Dear colleague,

You ask how the thermal loss of magnetization of a CrI$_3$ monolayer, well below its ordering temperature, responds when one thing is changed: the stiffness, the anisotropy, the applied field, the temperature or the thickness. I answer for a model of an easy-axis ferromagnetic monolayer. Its parameters are assumed, so the numbers below are the model's and not those of CrI$_3$. I derive the law, predict the sign and size of each effect by reasoning, and then calculate.

## The law for one thickness mode

There are three premises.

1. The layer is an infinite single domain, magnetized along its normal, which is the easy axis. An applied field $B$ lies along the normal and counts as positive when parallel to the magnetization.
2. The excitations are magnons, treated as independent bosons in thermal equilibrium at zero chemical potential, with parameters that do not depend on temperature. Each lowers the magnetic moment by $g\mu_B$. By "well below the ordering temperature" I mean this premise, together with a loss that is a small fraction of the magnetization.
3. There is one branch, uniform across the thickness $t$, with energy $E=\Delta+Dk^2$ for all in-plane wave vectors $\mathbf k$. Here $D$ is the stiffness and $\Delta=\Delta_0+g\mu_BB>0$ is the gap. The zero-field gap $\Delta_0$ contains the anisotropy and the uniform demagnetizing field; the $k$-dependent part of the dipolar interaction is left out.

A ring of radius $k$ and width $dk$ holds $k\,dk/2\pi$ states per area. Since $dE=2Dk\,dk$, the density of states per area is the constant $1/(4\pi D)$ above the gap. The number of magnons per area is therefore

$$n=\frac{1}{4\pi D}\int_\Delta^\infty\frac{dE}{e^{E/k_BT}-1}=\frac{k_BT}{4\pi D}\,L(x),\qquad L(x)=-\ln\left(1-e^{-x}\right),\tag{1}$$

with $x=\Delta/k_BT$. The integral follows from $L'(x)=-1/(e^x-1)$ and $L(\infty)=0$.

With $\nu$ spins of length $S$ per area, the saturation magnetization at zero temperature is $M_s(0)=g\mu_BS\nu/t$. The loss and the fractional loss $\delta$ are

$$M_s(0)-M_s(T)=\frac{g\mu_Bn}{t},\qquad \delta=\frac{M_s(0)-M_s(T)}{M_s(0)}=\frac{k_BT}{4\pi DS\nu}\,L(x).\tag{2}$$

For $x\gg1$, $L\simeq e^{-x}$ and the loss is activated, $\delta\propto Te^{-\Delta/k_BT}$. For $x\ll1$, $L\simeq\ln(1/x)$ and $\delta\propto T\ln(k_BT/\Delta)$. These forms replace Bloch's $T^{3/2}$. As $\Delta\to0$ at fixed temperature, $n$ diverges, so premise 2 requires a nonzero gap.

For the reference state I assume $\Delta_0$ = 0.5 meV, $D$ = 0.5 meV nm², $S$ = 1.5, $g$ = 2, $\nu$ = 5 nm⁻² and $t$ = 0.7 nm, and I take $T$ = 10 K and $B=0$. Then $k_BT$ = 0.862 meV, $x$ = 0.580 and $L$ = 0.820. The layer holds 0.113 magnons per nm². Out of $M_s(0)$ = 1.99 × 10⁵ A/m it has lost 2980 A/m, so $\delta$ = 1.50 %.

Each change below starts from this state. A prime on a parameter or on $\delta$ marks its changed value, and the response is the ratio $r=\delta'/\delta$. A ratio above 1 means less magnetization.

## A rule for estimating

Define the sensitivity to the gap,

$$\eta(x)=-\frac{d\ln L}{d\ln x}=\frac{x}{(e^x-1)\,L(x)}>0.$$

Logarithmic differentiation of (2) gives

$$\frac{\partial\ln\delta}{\partial\ln D}=-1,\qquad\frac{\partial\ln\delta}{\partial\ln\Delta}=-\eta,\qquad\frac{\partial\ln\delta}{\partial\ln T}=1+\eta.$$

The three exponents add to zero, because scaling $D$, $\Delta$ and $k_BT$ by a common factor changes no occupation number. Holding $\eta$ at its reference value, 0.899, gives the estimate

$$r_{\rm est}=\frac{D}{D'}\left(\frac{T'}{T}\right)^{1+\eta}\left(\frac{\Delta'}{\Delta}\right)^{-\eta}.\tag{3}$$

The sign of its error can be found beforehand. Expand the logarithm:

$$L(x)=\sum_{m=1}^\infty\frac{e^{-mx}}{m}.\tag{4}$$

Term by term this is smaller than $\sum_m e^{-mx}=1/(e^x-1)$, so $\eta>x$. Differentiating the definition of $\eta$ gives

$$\frac{d\ln\eta}{d\ln x}=(\eta-x)+\left(1-\frac{x}{e^x-1}\right),$$

and both brackets are positive. Thus $\eta$ increases with $x$, and $\ln L$ is a concave function of $\ln x$, lying below its tangent. Equation (3) uses that tangent. It therefore overestimates the loss whenever $x$ changes, in either direction, and equals the true ratio when $x$ is unchanged.

## Predictions by reasoning

**Double the stiffness at fixed gap.** The occupation at each energy stays the same, while the density of states is halved. The loss halves, whatever the temperature and gap.

**Halve or double the anisotropy gap.** A smaller gap lowers every magnon energy and raises every occupation, so the loss grows. Equation (3) predicts $r$ of about $2^{\eta}$ = 1.87 for half the gap, and about $2^{-\eta}$ = 0.536 for twice the gap.

**Apply a field of 2 T in either direction.** The gap shifts by $g\mu_B|B|$ = 0.232 meV, a fraction $b$ = 0.463 of $\Delta_0$. A parallel field widens the gap and restores magnetization, with $r$ about $(1+b)^{-\eta}$ = 0.710. An opposing field narrows it, with $r$ about $(1-b)^{-\eta}$ = 1.75. For the opposing field I add the premise that the layer stays unreversed and the magnons equilibrate about that metastable state; a positive gap then requires $|B|$ below $\Delta_0/g\mu_B$ = 4.32 T. Since $d^2L/dx^2=e^x/(e^x-1)^2>0$, the opposing field must remove more magnetization than the parallel field restores.

**Halve or double the temperature.** The loss grows faster than $T$, because the thermally accessible energy range widens in proportion to $T$ while the gap shrinks relative to it. The local exponent is $1+\eta$ = 1.90, above Bloch's 3/2. Equation (3) predicts $r$ of about 0.268 on cooling and 3.73 on warming.

**Add a second, ferromagnetically coupled layer.** The number of spins doubles, and there are now two branches. Precession in phase does not strain the coupling and keeps its energy. Precession in antiphase costs an extra energy $\varepsilon$. Weighting the second branch by a Boltzmann factor predicts

$$r_{\rm est}=\tfrac12\left(1+e^{-\varepsilon/k_BT}\right).$$

The fractional loss should fall, at most by half. I assume two splittings, a weak one of 0.2 meV and a strong one of 5 meV, for which the estimates are 0.896 and 0.5015.

**Make the film thick.** Take a continuous film of thickness $d$ with the same $M_s(0)$ and gap, and assume that the stiffness $D$ also holds along the normal. Introduce the thermal length $\ell=\sqrt{4\pi D/k_BT}$ = 2.70 nm, in terms of which (1) reads $n=L/\ell^2$. Standing waves across the film have wave numbers spaced by $\pi/d$, so about $d/\ell$ of them lie within $k_BT$ of the gap. If each holds about $n$ magnons per area, shared among $d/t$ times as many spins, then $r$ is about $t/\ell$ = 0.259. The fractional loss should fall and become independent of $d$.

## The calculation

For changes of stiffness, gap, field and temperature, equation (2) gives directly

$$r=\frac{D}{D'}\,\frac{T'}{T}\,\frac{L(\Delta'/k_BT')}{L(x)}.\tag{5}$$

For the bilayer, let each layer keep its $\Delta$, $D$, $S$ and $\nu$, and write the coupling energy as $\tfrac12\varepsilon|a_1-a_2|^2$, where $a_1$ and $a_2$ are the magnon amplitudes in the two layers. At each wave vector the energy matrix is

$$\begin{pmatrix}E+\varepsilon/2&-\varepsilon/2\\-\varepsilon/2&E+\varepsilon/2\end{pmatrix}.$$

Its eigenvectors $(1,1)$ and $(1,-1)$ have energies $E$ and $E+\varepsilon$. Applying (1) to each branch and dividing by twice the number of spins gives

$$r=\frac{L(x)+L(x+y)}{2L(x)},\qquad y=\frac{\varepsilon}{k_BT}.\tag{6}$$

By (4), $L(x+y)<e^{-y}L(x)$ for $y>0$, so the Boltzmann estimate is an upper bound too. The same inequality gives a condition for using a single thickness mode: the upper branch holds less than one hundredth as many magnons as the lower once $\varepsilon$ exceeds $k_BT\ln100$, here 3.97 meV.

For the thick film I take free surfaces, where the normal derivative of the amplitude vanishes. The modes are $\cos(j\pi z/d)$ with $j=0,1,2,\dots$, and mode $j$ has the gap $\Delta+D(j\pi/d)^2$. Each contributes a term of the form (1):

$$M_s(0)-M_s(T)=\frac{g\mu_B}{d\,\ell^2}\sum_{j=0}^\infty L\!\left(x+\frac{\pi j^2\ell^2}{4d^2}\right).$$

As $d\to\infty$ the sum over $j$ becomes an integral. Insert (4); the Gaussian integral in the $m$th term equals $d/(\ell\sqrt m)$, and so

$$M_s(0)-M_s(T)=\frac{g\mu_B}{\ell^3}\,\mathrm{Li}_{3/2}(e^{-x}),\qquad \mathrm{Li}_{3/2}(e^{-x})=\sum_{m=1}^\infty\frac{e^{-mx}}{m^{3/2}}.$$

Letting $\Delta\to0$ after this limit gives Bloch's law, $\zeta(3/2)\,g\mu_B(k_BT/4\pi D)^{3/2}$. Its extra half power of $T$ is the count of thermally accessible thickness modes, $d/\ell\propto\sqrt T$. At the reference gap, the ratio to the monolayer is

$$r=\frac{t}{\ell}\,\frac{\mathrm{Li}_{3/2}(e^{-x})}{L(x)}.\tag{7}$$

Comparing the two series term by term shows that this lies below the estimate $t/\ell$.

Equations (5) to (7) give the following results, to be set against the reference loss of 1.50 %.

| Change | Estimated $r$ | Calculated $r$ | New loss $\delta'$ (%) |
|---|---|---|---|
| Stiffness doubled | 1/2 | 1/2 | 0.750 |
| Gap halved | 1.87 | 1.68 | 2.52 |
| Gap doubled | 0.536 | 0.458 | 0.687 |
| Parallel field, 2 T | 0.710 | 0.681 | 1.02 |
| Opposing field, 2 T | 1.75 | 1.61 | 2.41 |
| Temperature halved | 0.268 | 0.229 | 0.344 |
| Temperature doubled | 3.73 | 3.36 | 5.04 |
| Bilayer, weak coupling | 0.896 | 0.858 | 1.29 |
| Bilayer, strong coupling | 0.5015 | 0.5010 | 0.752 |
| Thick film | 0.259 | 0.229 | 0.344 |

Every predicted sign holds. Apart from the first row, where the two agree, each estimate lies above the calculated ratio, by less than a fifth of that ratio. The loss stays below a tenth of $M_s(0)$ in every row.

## What the responses tell you

**The response to the gap saturates.** Factoring $1-e^{-x}=(1-e^{-x/2})(1+e^{-x/2})$ gives

$$L(x/2)=L(x)+\ln\left(1+e^{-x/2}\right).$$

Halving the gap therefore adds less than $k_BT\ln2/(4\pi DS\nu)$ to $\delta$, however small the gap already is. In the model this ceiling is 1.27 percentage points, and the first halving adds 1.02. Successive halvings approach equal steps, whereas the power law (3) would multiply the loss by the same factor each time.

The ratio $r=\delta'/\delta$ is plotted against $\Delta'/\Delta_0$ on logarithmic axes, for $\Delta_0$ = 0.5 meV, $T$ = 10 K and unchanged stiffness; the same curve applies whether the anisotropy or the field moves the gap. The estimate (3) is the straight tangent at the reference gap and lies above the calculated ratio (5) on both sides. Toward small gaps the calculated curve flattens, since the loss grows only logarithmically, while for gaps well above $k_BT$ = 0.862 meV it joins the activated form.

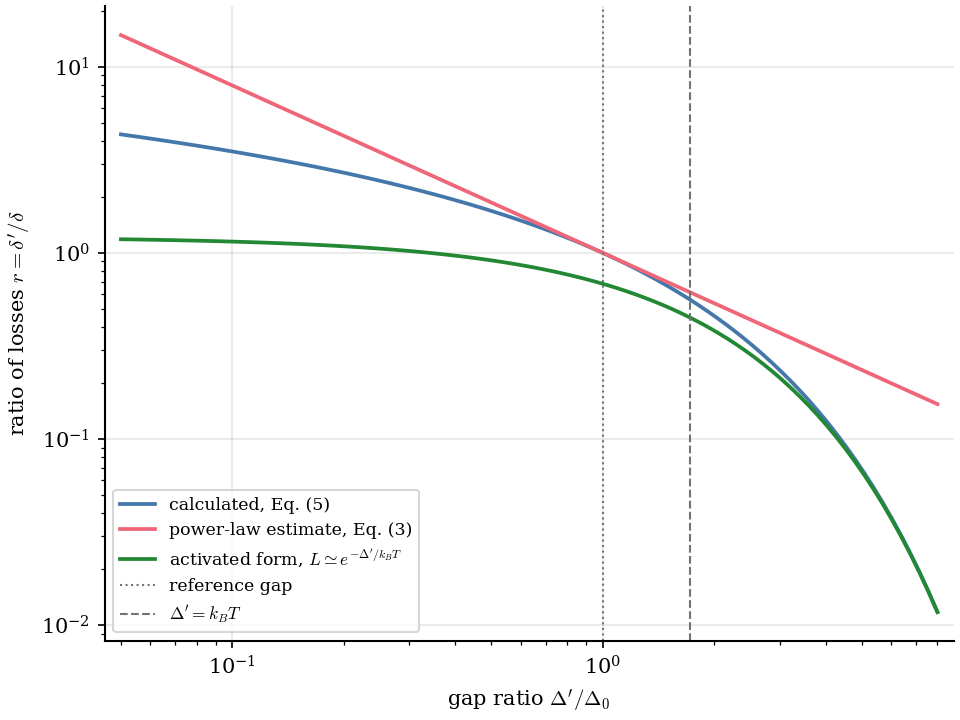

**The field response is asymmetric.** Since $M_s(0)$ does not depend on the field in this model, differentiating (2) gives

$$\frac{\partial M_s}{\partial B}=\frac{(g\mu_B)^2}{4\pi Dt}\,\frac{1}{e^x-1}.$$

The slope is proportional to the occupation of the state at the bottom of the branch, and at zero field it is 621 A/m per tesla. Extrapolated to 2 T, it would give a change of 1240 A/m in either direction. The calculated gain in the parallel field is smaller, 952 A/m, and the additional loss in the opposing field is larger, 1810 A/m, as the convexity of $L$ requires.

**The cooling ratio determines the gap.** On halving the temperature, $r=L(2x)/2L(x)$, which contains neither $D$ nor $S\nu$. Its logarithmic derivative with respect to $x$ is $\eta(x)-\eta(2x)<0$, so it falls monotonically from 1/2 at small $x$ to zero at large $x$. A reading of this ratio thus fixes $\Delta$, and the lost moment per area, $g\mu_Bn$, then fixes $D$ through (1) if $g$ is known. On its way down the ratio passes Bloch's value $2^{-3/2}$ = 0.354 at $x$ = 0.122, which is a gap of 0.105 meV for a starting temperature of 10 K. Finding Bloch's ratio for one pair of temperatures therefore does not establish a $T^{3/2}$ law.

**A field can undo a warming.** Double the temperature and ask which parallel field returns the loss to its reference value. Doubling the gap restores $x$ but leaves the prefactor in (2) twice as large, so the gap must more than double. Setting $r_{\rm est}=1$ in (3) predicts $\Delta'/\Delta_0=2^{(1+\eta)/\eta}$, or a field of 14.4 T. This must be more than is needed, because (3) overestimates the loss.

By (5), the condition is $L(\Delta'/2k_BT)=L(x)/2$, with $T$ the reference temperature. The function $L$ is its own inverse, since its definition can be written $e^{-L}+e^{-x}=1$. Hence

$$B=\frac{2k_BT\,L\big(\tfrac12L(x)\big)-\Delta_0}{g\mu_B}.$$

For the model monolayer, warming from 10 K to 20 K is offset by a field of 11.9 T, which widens the gap by a factor of 3.75.

With best regards